## The grounded substrate in the epitaxial-layer potential

A current injected at the surface of a lightly doped epitaxial layer raises the local potential. In a p-type layer this raised potential forward-biases any n-type source region held at ground. If the heavily doped substrate is treated as an ideal ground, the surface potential at distance $x>0$ from a line source is

$$V_0(x)=\frac{\rho I'}{\pi}\,\ln\coth\frac{\pi x}{4t},\qquad V_0(x)\to\frac{2\rho I'}{\pi}\,e^{-\pi x/(2t)}\quad (x\gg t).$$

Here $\rho$ and $t$ are the resistivity and thickness of the layer, and $I'$ is the current per unit length of line, positive when it enters the layer. The assumption examined here is that the substrate has zero resistivity. Dropping it adds a term that decays over the thickness of the wafer instead of the thickness of the layer.

### Premises and geometry

Conduction is steady and ohmic, each region is uniform, and nothing varies along the line. The coordinate $y$ points down from the surface. The layer fills $0<y<t$. The substrate, of resistivity $\rho_s$ and thickness $d$, fills $t<y<t+d$, and its back face is held at $V=0$. The top surface is insulating except at the line, so that

$$-\frac1\rho\left.\frac{\partial V}{\partial y}\right|_{y=0}=I'\delta(x)=\frac{I'}{\pi}\int_0^\infty\cos(kx)\,dk .$$

Define $\varepsilon=\rho_s/\rho$. In the layer, a solution of Laplace's equation that meets the surface condition is

$$V=\frac{\rho I'}{\pi}\int_0^\infty\frac{\cos kx}{k}\left[Z(k)\cosh ky-\sinh ky\right]dk .$$

In the substrate, the bracket is replaced by $B(k)\sinh k(t+d-y)$, which vanishes on the back face. The surface potential follows from $Z(k)$ alone:

$$V(x,0)=\frac{\rho I'}{\pi}\int_0^\infty\frac{\cos kx}{k}\,Z(k)\,dk .$$

### Where the assumption enters

An ideal substrate imposes $V(x,t)=0$. The bracket must then vanish at $y=t$, which gives $Z=\tanh kt$. The partial-fraction series

$$\frac{\tanh kt}{k}=\frac2t\sum_{n\ \mathrm{odd}}\frac{1}{k^2+(n\pi/2t)^2},\qquad n=1,3,5,\dots$$

allows the integral to be done term by term, using $\int_0^\infty \cos(kx)/(k^2+\kappa^2)\,dk=\pi e^{-\kappa x}/(2\kappa)$:

$$V_0(x)=\frac{\rho I'}{\pi}\sum_{n\ \mathrm{odd}}\frac2n\,e^{-n\pi x/(2t)}=\frac{\rho I'}{\pi}\ln\coth\frac{\pi x}{4t}.$$

The last step uses $2\,\mathrm{artanh}\,e^{-2v}=\ln\coth v$ with $v=\pi x/(4t)$. The decay length $2t/\pi$ is thus a consequence of the condition $V(x,t)=0$: it belongs to the slowest mode with an insulating top and a grounded bottom at depth $t$.

### The first correction

With a resistive substrate, the potential and the normal current density must be continuous at $y=t$:

$$Z\cosh kt-\sinh kt=B\sinh kd,$$
$$\varepsilon\,(\cosh kt-Z\sinh kt)=B\cosh kd .$$

Eliminating $B$ gives

$$Z(k)=\frac{\tanh kt+\varepsilon\tanh kd}{1+\varepsilon\tanh kt\,\tanh kd}.$$

Subtracting the ideal value leaves

$$Z-\tanh kt=\frac{\varepsilon\tanh kd\;\mathrm{sech}^2kt}{1+\varepsilon\tanh kt\,\tanh kd}.$$

To first order in $\varepsilon$ the denominator is 1. Since $\varepsilon\rho=\rho_s$, the correction at the surface is

$$\boxed{\;\delta V(x)=\frac{\rho_sI'}{\pi}\int_0^\infty\frac{\cos kx}{k}\,\tanh kd\;\mathrm{sech}^2kt\;dk\;}$$

The error of this truncation has a bound that does not depend on $x$. The discarded part of $Z$ is at most $\varepsilon^2\tanh kt\,\mathrm{sech}^2kt$ in magnitude. Because $\tanh kt\le kt$ and $\int_0^\infty t\,\mathrm{sech}^2kt\,dk=1$, the discarded potential is at most $\varepsilon^2\rho I'/\pi$ in magnitude.

### Reading the correction in real space

The two factors $\mathrm{sech}\,kt$ have separate origins. In the ideal problem the current density entering the substrate is

$$J_0(x)=\frac{I'}{\pi}\int_0^\infty\frac{\cos kx}{\cosh kt}\,dk=\frac{I'}{2t}\,\mathrm{sech}\frac{\pi x}{2t}.$$

This current flows through the substrate and lifts the interface potential; that accounts for the first factor. The lifted interface then acts as a boundary potential for the layer above, and transmission to the insulating surface supplies the second factor.

The product of the two factors corresponds to a convolution of $\mathrm{sech}(\pi x/2t)/(2t)$ with itself, which is the weight

$$w(s)=\frac{s}{2t^2\sinh(\pi s/2t)},\qquad \int_{-\infty}^{\infty}w(s)\,ds=1 .$$

The remaining factor, $\tanh(kd)/k$, has the same form as in the ideal problem with $d$ in place of $t$. Therefore

$$\delta V(x)=\frac{\rho_sI'}{\pi}\int_{-\infty}^{\infty}w(s)\,f(|x-s|)\,ds,\qquad f(x)=\ln\coth\frac{\pi x}{4d}.$$

Both $w$ and $f$ are positive, so for $I'>0$ the correction raises the surface potential at every $x$.

The weight is even and has variance $2t^2$. For $x\gg t$ and $d\gg t$, expanding $f$ about $x$ gives

$$\delta V(x)\simeq\frac{\rho_sI'}{\pi}\left[f(x)+t^2f''(x)\right],\qquad f''(x)=\left(\frac{\pi}{2d}\right)^2\frac{\cosh(\pi x/2d)}{\sinh^2(\pi x/2d)} .$$

For $t\ll x\ll d$ the leading term is $(\rho_sI'/\pi)\ln(4d/\pi x)$. The correction then falls logarithmically, while the ideal potential falls exponentially. The small factor $\varepsilon$ does not keep the relative correction small at a large distance.

The logarithm also shows why the position of the ground contact must be stated. If $d\to\infty$ at fixed $x$, then $\delta V$ diverges, because a line current has no finite two-dimensional potential relative to a ground infinitely far away.

### Size in a 12 µm layer

Consider a model of an older 5 V process with a p-type layer of thickness 12 µm. The assumed resistivities are $\rho=$ 10 Ω cm for the layer and $\rho_s=$ 0.01 Ω cm for the substrate, and the assumed substrate thickness is $d=$ 500 µm. These give $\varepsilon=$ 0.00100.

The line current is fixed by requiring the ideal formula to give the full 5 V at an assumed distance $a=$ 1 µm from the line:

$$V_1\equiv\frac{\rho I'}{\pi}=\frac{V_{DD}}{\ln\coth(\pi a/4t)} .$$

Here $V_{DD}$ is the supply voltage. The result is $V_1=$ 1.83 V and $I'=$ 0.576 A/cm. The same current is used with and without substrate resistance. The ideal potential and the boxed integral then give the following values.

| $x/t$ | $x$ (µm) | $V_0$ (mV) | $\delta V$ (mV) | $\delta V/V_0$ |
|---:|---:|---:|---:|---:|
| 1 | 12 | 773 | 7.41 | 0.00958 |
| 2 | 24 | 159 | 6.39 | 0.0403 |
| 4 | 48 | 6.85 | 4.89 | 0.714 |
| 6 | 72 | 0.296 | 4.06 | 13.7 |
| 8 | 96 | 0.0128 | 3.51 | 275 |

The truncation bound $\varepsilon^2V_1$ is 0.00183 mV, less than a thousandth of every $\delta V$ in the table. First-order theory therefore covers even the rows in which $\delta V$ exceeds $V_0$: the expansion parameter is $\varepsilon$, not $\delta V/V_0$.

**Crossover distance.** Keeping the leading far form of $\delta V$, the two contributions are equal when

$$\ln\coth\frac{\pi x_c}{4t}=\varepsilon\ln\coth\frac{\pi x_c}{4d}.$$

The root is $x_c=$ 51.0 µm. At this distance the full integral gives $\delta V/V_0=$ 1.03, which shows the error made by using the leading far form. Reducing $\rho_s$ by a factor of 10 moves the root to 69.6 µm. A much better substrate extends the range of the ideal formula by a modest distance because $V_0$ falls exponentially.

The ideal potential $V_0$ falls steeply with distance, whereas the first-order correction $\delta V$ from the boxed integral declines only slowly, so the two curves cross. They are plotted for $t=$ 12 µm, $d=$ 500 µm, $\rho=$ 10 Ω cm and the same line current, with $\delta V$ shown for $\rho_s=$ 0.01 Ω cm and for 0.001 Ω cm. The smaller $\rho_s$ lowers the whole $\delta V$ curve by a factor of 10 but shifts the crossing only modestly outward.

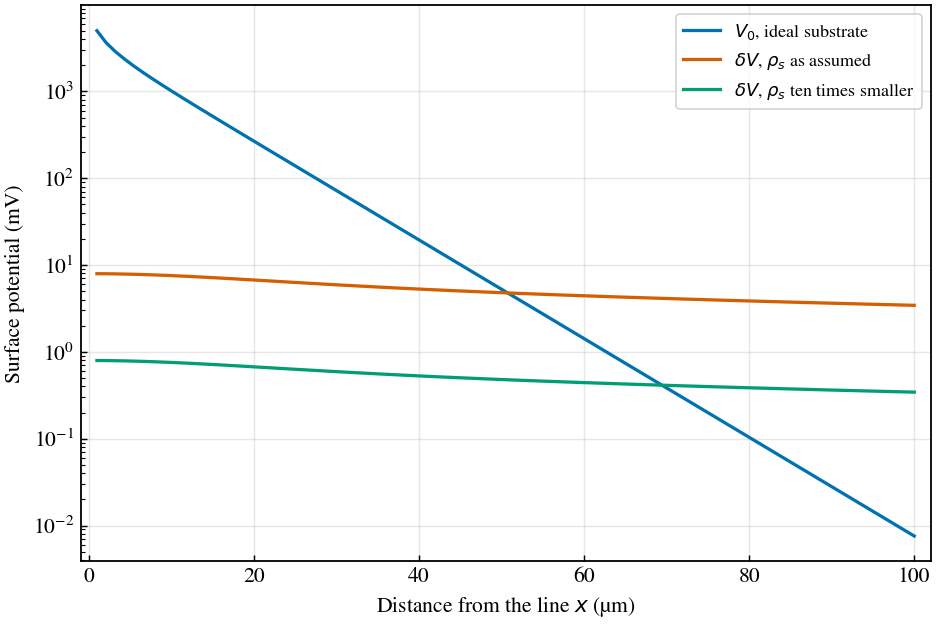

**Distance to a chosen potential.** Suppose the surface potential must fall to an assumed level $V_t=$ 1 mV. The ideal formula places this level at

$$x_{\rm id}=\frac{4t}{\pi}\,\mathrm{artanh}\,e^{-V_t/V_1},$$

which is 62.7 µm. With the resistive substrate, $V_0$ has died out before the level is reached, and the leading far form of $\delta V$ gives

$$x_s=\frac{4d}{\pi}\,\mathrm{artanh}\,e^{-V_t/(\varepsilon V_1)},$$

which is 421 µm. For this low potential, the ideal formula underestimates the required distance by a factor of 6.72.

**Effect on a junction.** The absolute correction has a simple upper limit. The factor multiplying $\cos kx$ in the boxed integral is non-negative, so $\delta V(x)\le\delta V(0)$, and here $\delta V(0)=$ 7.95 mV. At an assumed temperature of 300 K the thermal voltage $k_BT/q$ is 25.9 mV.

Take a grounded n-type region whose junction voltage equals the local surface potential and whose forward current follows the Boltzmann factor $\exp(qV/k_BT)$. At fixed $I'$, substrate resistance multiplies that factor by at most $\exp[q\,\delta V(0)/k_BT]=$ 1.36. In this model dropping the zero-resistivity assumption changes the junction drive by a bounded factor, while it changes the distance over which a millivolt-level disturbance spreads from the scale of the layer to the scale of the wafer.